\section{The single-mode assumption in the effective diffusion length}
\label{app:singlemode}

Consider a columnar film with square grains of width $g$, filling $z>0$, with the collecting junction at $z=0$. Minority carriers diffuse without a field at low injection, with diffusivity $D$ and bulk diffusion length $L$. Each grain face removes carriers with velocity $S$, counted per face and per grain. Taking the lowest transverse mode alone gives
\begin{equation}
b_1\tan\frac{b_1 g}{2}=\frac{S}{D},\qquad
\frac{1}{L_{\mathrm{eff}}^{2}}=\frac{1}{L^{2}}+2b_1^{2},
\label{eq:one}
\end{equation}
where $b_1$ is the smallest positive root. This appendix drops the restriction to one mode.

\subsection*{Where the assumption enters}

Let $u(x,y,z)$ be the probability that a carrier generated at $(x,y,z)$ is collected. By the reciprocity theorem for linear diffusion, $u$ obeys
\begin{equation}
\nabla^{2}u=\frac{u}{L^{2}},\qquad u(x,y,0)=1,\qquad
-D\,\partial_n u=S\,u \ \text{on the grain faces},
\label{eq:bvp}
\end{equation}
with $\partial_n$ the outward normal derivative and $u\to0$ for $z\to\infty$. With $x$ and $y$ measured from the grain axis, the product $\cos(b_1x)\cos(b_1y)\,e^{-z/L_{\mathrm{eff}}}$ satisfies the differential equation and the face condition. At $z=0$ it varies across the grain, whereas $u$ must equal 1 there. The assumption therefore enters at the junction condition.

\subsection*{Restoring the other modes}

Define $B=Sg/(2D)$ and $\theta_n=b_ng/2$. The even transverse modes are $\cos(b_nx)$ with
\begin{equation}
\theta_n\tan\theta_n=B,\qquad (n-1)\pi<\theta_n<(n-\tfrac12)\pi,\qquad n=1,2,\dots
\label{eq:roots}
\end{equation}
They are orthogonal and complete for even functions by Sturm--Liouville theory. Expanding the constant 1 in both transverse directions and averaging $u$ over the grain cross-section gives
\begin{equation}
\eta(z)=\sum_{i,j}A_iA_j\,e^{-z/L_{ij}},\qquad
\frac{1}{L_{ij}^{2}}=\frac{1}{L^{2}}+b_i^{2}+b_j^{2}.
\label{eq:eta}
\end{equation}
The weight is the squared mean of the mode divided by its mean square,
\begin{equation}
A_n=\frac{2\sin^{2}\theta_n}{\theta_n(\theta_n+\sin\theta_n\cos\theta_n)}
=\frac{2B^{2}}{\theta_n^{2}(\theta_n^{2}+B^{2}+B)},
\label{eq:weight}
\end{equation}
where the second form uses \eqref{eq:roots}. Parseval's theorem gives $\sum_nA_n=1$.

Since $L_{11}=L_{\mathrm{eff}}$ is the longest of the lengths, \eqref{eq:one} still gives the decay length at large $z$, but the amplitude there is $A_1^2$ instead of 1. For a uniform generation rate $G$ the collected current density is $qG\ell$, with $q$ the elementary charge and
\begin{equation}
\ell=\int_0^\infty\eta\,dz=\sum_{i,j}A_iA_jL_{ij}.
\label{eq:ell}
\end{equation}
The single-mode form $\eta=e^{-z/L_{\mathrm{eff}}}$ would give $\ell=L_{\mathrm{eff}}$. Because the weights $A_iA_j$ sum to 1, the relative correction is
\begin{equation}
\delta=\frac{\ell}{L_{\mathrm{eff}}}-1
=-\sum_{i,j}A_iA_j\left(1-\frac{L_{ij}}{L_{11}}\right).
\label{eq:delta}
\end{equation}
The term $i=j=1$ vanishes and every other term is negative. The first correction comes from the pair $(1,2)$ and $(2,1)$:
\begin{equation}
\delta_1=-2A_1A_2\,(1-r),\qquad r=\frac{L_{12}}{L_{11}}.
\label{eq:first}
\end{equation}
All remaining lengths lie between 0 and $L_{12}$, so the full correction is bounded by
\begin{equation}
(1-A_1^{2})(1-r)<-\delta<1-A_1^{2}-2A_1A_2\,r.
\label{eq:bounds}
\end{equation}

For $B\ll1$, \eqref{eq:roots} gives $\theta_1^2=B-B^2/3+4B^3/45+\dots$, and \eqref{eq:weight} then yields
\begin{equation}
1-A_1^{2}=\frac{2B^{2}}{45}+\dots=\frac{S^{2}g^{2}}{90D^{2}}+\dots
\label{eq:small}
\end{equation}
By \eqref{eq:bounds}, $|\delta|$ is smaller than this weight, so it vanishes at least as fast as $B^2$. For $B\to\infty$, $\theta_1\to\pi/2$ and $A_1^2\to64/\pi^4$, which leaves a weight of 0.343 in the higher modes.

\subsection*{Size in a CdTe grain model}

Take CdTe grains with $g$ = 2 $\mu$m and $S$ = 10⁵ cm/s. The transport parameters are assumed: $D$ = 2.5 cm$^2$/s and $L$ = 2 $\mu$m. Then $B$ = 4.00, and the two lowest roots are $\theta_1$ = 1.26 and $\theta_2$ = 3.94. Their weights are $A_1$ = 0.926 and $A_2$ = 0.0582, and the lengths are $L_{\mathrm{eff}}$ = 0.539 $\mu$m and $L_{12}$ = 0.240 $\mu$m.

The first correction \eqref{eq:first} lowers the collection length by 6.0\%. The bounds \eqref{eq:bounds} place the full reduction between 7.9\% and 9.4\%, so the first pair supplies more than half of it. Summing \eqref{eq:ell} over $i,j\le4$ gives $\ell$ = 0.492 $\mu$m. In this model the single-mode length thus overestimates the current collected under uniform generation, while the decay length deep in the film remains $L_{\mathrm{eff}}$.

The plot below shows how the reduction of the collection length relative to $L_{\mathrm{eff}}$ depends on $S$, with $g$ = 2 $\mu$m, $D$ = 2.5 cm$^2$/s and $L$ = 2 $\mu$m held fixed. The reduction is negligible at small $S$ and levels off at large $S$. The first pair supplies most of it at small $S$ but less than half at the largest values, where the higher modes can no longer be left out.

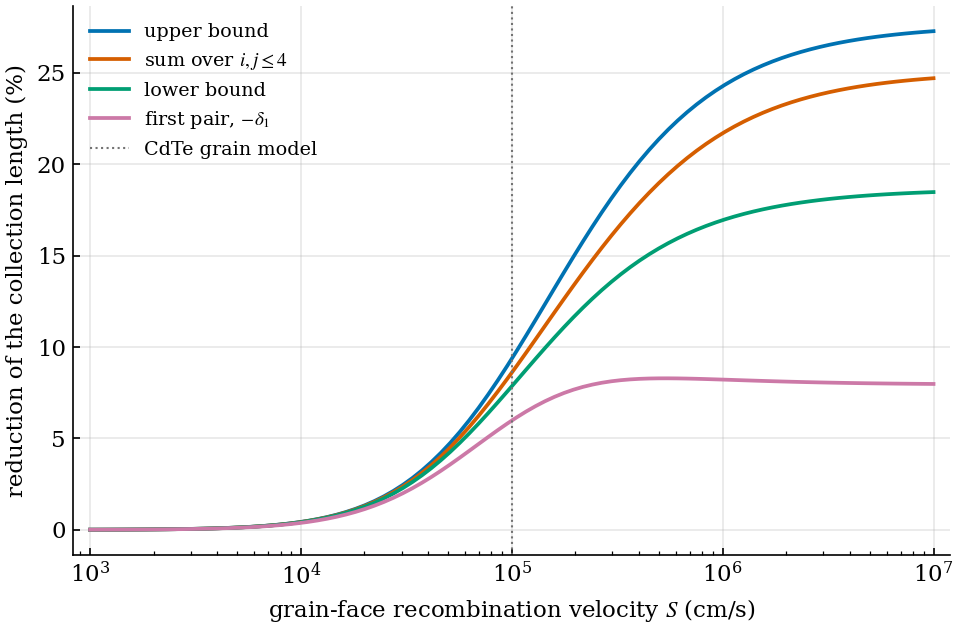

